## Saddle-point barrier of a small low-barrier patch

### Model and conventions

A metal fills $z<0$, and an n-type semiconductor of donor density $N$ and permittivity $\varepsilon$ fills $z>0$. The Schottky barrier is $\phi_B$ except on a disc of radius $R$ centred at the origin, where it is $\phi_B-D$ with $D>0$. Barriers are in volts: $U$ is the height of the conduction-band edge above the Fermi level of the metal, divided by the elementary charge $q$. We use the depletion approximation with a continuous donor charge and leave out the image force.

Let $V_0$ be the band bending at zero bias and $V_R$ the reverse bias. Without the patch, the band edge in the depletion layer is

$$U=\phi_B-Ez+\frac{Ez^2}{2W},\qquad E=\sqrt{\frac{2qN(V_0+V_R)}{\varepsilon}},\qquad W=\frac{\varepsilon E}{qN},\tag{1}$$

where $E$ is the magnitude of the surface field and $W$ the depletion width.

We take $R$ and the depths of interest to be much smaller than $W$. We therefore drop the quadratic term and treat the depleted region as a half-space. The patch adds a term $-Df$, where $f$ obeys Laplace's equation, equals 1 on the disc, and vanishes on the rest of the interface and at infinity. Poisson's integral for the half-space gives, on the axis of the disc,

$$U(z)=\phi_B-Ez-Df(z),\qquad f(z)=\int_0^R\frac{z\,r\,dr}{(r^2+z^2)^{3/2}}.\tag{2}$$

The effective barrier $\phi_{\rm eff}$ is the highest value of $U$ along the axis, and the lowering is $\delta=\phi_B-\phi_{\rm eff}$. The patch is called pinched off when this highest value lies inside the semiconductor, at $z>0$.

The example is a model of a 4H-SiC contact with $N$ = 10¹⁶ cm$^{-3}$, $R$ = 5 nm and $D$ = 0.4 V at $T$ = 300 K. We assume a relative permittivity of 10, a barrier $\phi_B$ = 1.2 V, a band bending $V_0$ = 1 V and a drift layer thicker than $W$. All numerical results belong to this model.

### A wrong attempt

**The following argument is wrong, and so is the answer it reaches.**

The depletion width is 332 nm at zero bias and grows under reverse bias. The patch is tiny on this scale, so, the argument goes, it acts as a point dipole at every bias. Dropping $r^2$ beside $z^2$ in the integral of Eq. (2) gives

$$f(z)=\frac{R^2}{2z^2}\qquad\text{(wrongly taken to hold at any depth).}\tag{3}$$

The band edge is then $U=\phi_B-Ez-DR^2/(2z^2)$. Its slope $-E+DR^2/z^3$ vanishes at

$$z_0=\left(\frac{DR^2}{E}\right)^{1/3}.\tag{4}$$

At this depth the dipole term equals $Ez_0/2$, so the lowering is

$$\delta_0=\frac32Ez_0=\frac32\left(DR^2E^2\right)^{1/3}.\tag{5}$$

At zero bias these formulas give $z_0$ = 11.8 nm and $\delta_0$ = 107 mV. At a reverse bias of 100 V they give $z_0$ = 5.49 nm and $\delta_0$ = 498 mV, and hence the **wrong answer** $\phi_{\rm eff}$ = 0.702 V.

### The symptom

An electron passing between metal and semiconductor has to cross the interface, where the band edge is nowhere lower than $\phi_B-D$. The highest point of its path cannot be lower than a point on that path. Any correct result must therefore satisfy

$$\phi_{\rm eff}\ge\phi_B-D,\qquad\text{that is,}\qquad\delta\le D.\tag{6}$$

The attempt puts the effective barrier at 0.702 V, below the patch's own barrier of 0.800 V. It has the higher surroundings making the patch easier to cross than a whole contact of the low barrier would be. Moreover, Eq. (5) grows as $E^{2/3}$ without limit, so it violates the bound for any patch once the field is large enough.

### The faulty line

The fault is in Eq. (3). The variable $r$ runs up to $R$, so dropping $r^2$ beside $z^2$ requires $z\gg R$. The attempt compared $R$ with $W$, but did not compare it with the depth at which the formula was used. Carrying out the integral in Eq. (2) gives

$$f(z)=1-\frac{z}{\sqrt{z^2+R^2}}=\frac{R^2}{2z^2}-\frac{3R^4}{8z^4}+\cdots.\tag{7}$$

The dipole form is the first term of a binomial series in $R^2/z^2$, which diverges for $z<R$. The closed form tends to 1 at the metal, as the boundary condition demands, whereas the dipole form tends to infinity. At 100 V the attempt uses it at $z_0$ = 1.10 $R$, where it gives 0.415 in place of $f$ = 0.261.

### The mended derivation

With the closed form of Eq. (7), the slope on the axis is

$$\frac{dU}{dz}=-E+\frac{DR^2}{(z^2+R^2)^{3/2}}.\tag{8}$$

The second term falls monotonically from $D/R$ at the metal towards zero. A maximum at $z>0$ therefore exists if and only if

$$E<\frac{D}{R}.\tag{9}$$

This is the pinch-off condition, which the dipole form misses because its slope is unbounded. For $E\ge D/R$ the band edge falls from the interface onward, and $\delta=D$.

Define

$$s=\frac{R}{z_0}=\left(\frac{ER}{D}\right)^{1/3},$$

so that pinch-off means $s<1$. Setting Eq. (8) to zero gives $z_s^2+R^2=z_0^2$ for the depth $z_s$ of the maximum, or

$$z_s=\sqrt{z_0^2-R^2}=z_0\sqrt{1-s^2}.\tag{10}$$

The length $z_0$ is thus the distance of the maximum from the rim of the patch, which the attempt mistook for its distance from the metal.

At this point $\partial^2U/\partial z^2=-3Ez_s/z_0^2$, which is negative. Laplace's equation and axial symmetry then give a curvature $+3Ez_s/(2z_0^2)$ along either transverse direction. The point is a maximum along the axis and a minimum across it: a saddle.

The lowering at the saddle is $\delta=Ez_s+D(1-z_s/z_0)$. Since $Ez_0=Ds^2$, the first term is $Ds^2\sqrt{1-s^2}$, and the sum is

$$\boxed{\;\delta=D\left[1-\left(1-s^2\right)^{3/2}\right],\qquad s^2=\left(\frac{ER}{D}\right)^{2/3}<1.\;}\tag{11}$$

This satisfies Eq. (6), and it reaches $D$ just as the saddle reaches the metal at $s=1$. Its electrostatic premises are $R\ll W$ and $z_s\ll W$, with no condition on $z_s/R$.

In the same notation Eq. (5) reads $\delta_0=\tfrac32Ds^2$. Expanding Eq. (11) for small $s$ gives

$$\frac{\delta_0}{\delta}=1+\frac{s^2}{4}+O(s^4).\tag{12}$$

Equations (4) and (5) are therefore the correct limit for $R\ll z_0\ll W$.

### Size of the error

The difference $\delta_0-\delta$ vanishes at $s=0$, and its derivative with respect to $s^2$ is $\tfrac32D\,(1-\sqrt{1-s^2})$, which is positive. Throughout the pinched-off range the dipole form thus overstates the lowering, by an amount that grows with the field. It overstates the Boltzmann factor $\exp(-q\phi_{\rm eff}/k_BT)$ of the saddle by the ratio

$$B=\exp\!\left[\frac{q(\delta_0-\delta)}{k_BT}\right].$$

For the model contact the two calculations compare as follows.

| Quantity | Zero bias | $V_R$ = 30 V | $V_R$ = 100 V |
|---|---|---|---|
| $E$ (kV/cm) | 60.2 | 335 | 605 |
| $s$ | 0.422 | 0.748 | 0.911 |
| Dipole depth $z_0$ (nm) | 11.8 | 6.68 | 5.49 |
| Saddle depth $z_s$ (nm) | 10.7 | 4.44 | 2.27 |
| Dipole lowering $\delta_0$ (mV) | 107 | 336 | 498 |
| Mended lowering $\delta$ (mV) | 102 | 283 | 372 |
| Error $\delta_0-\delta$ (mV) | 4.91 | 52.7 | 126 |
| Ratio $B$ | 1.21 | 7.67 | 130 |

At zero bias the saddle lies 2.15 patch radii from the metal. The dipole form overstates its depth by 10% and the lowering by 4.8%. To first order, the quadratic term dropped from Eq. (1) raises the saddle by $Ez_s^2/(2W)$ = 1.0 mV, which is less than the dipole error of 4.9 mV.

By Eq. (10) the saddle comes within one patch radius of the metal when $s^2>1/2$, here beyond a reverse bias of 21.1 V. At that threshold the lowering is already overstated by 16%. Equation (5) does not break the bound (6) until $s^2>2/3$, beyond 51.4 V. The result at 30 V therefore passes that check although the saddle lies within a patch radius and the lowering is too large by 53 mV.

At 100 V the mended effective barrier is 0.828 V, against the wrong 0.702 V. Pinch-off ends at 176 V, where $s=1$: the lowering is then the full deficit $D$, while the dipole form gives $\tfrac32D$.

Replacing the dipole form by the closed form of Eq. (7) turns the lowering of Eq. (5) into that of Eq. (11), and the figure shows both against reverse bias for the model contact with $R$ = 5 nm and $D$ = 0.4 V. The curves nearly agree at zero bias, but the dipole lowering is already well above the mended one when it crosses the bound $\delta=D$ at 51.4 V. The mended lowering reaches $D$ only at 176 V, where pinch-off ends, and stays there at higher bias.

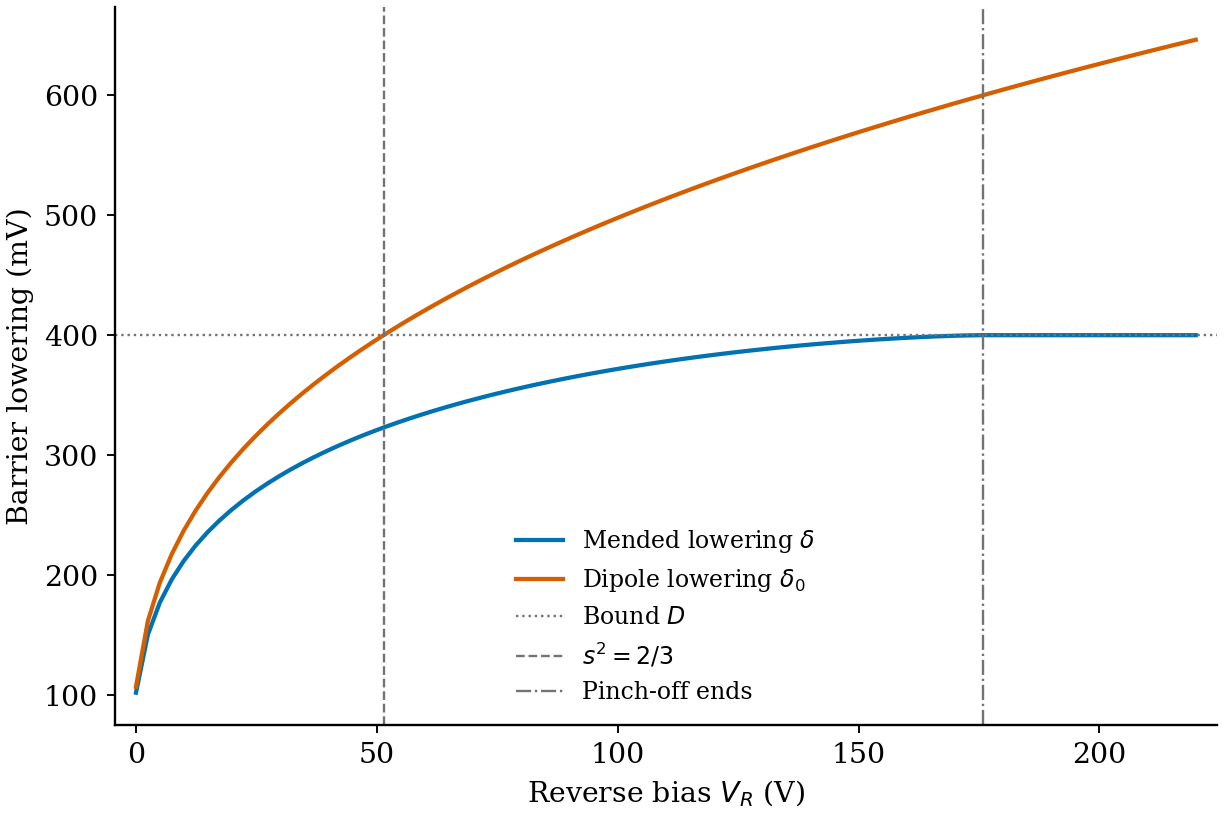

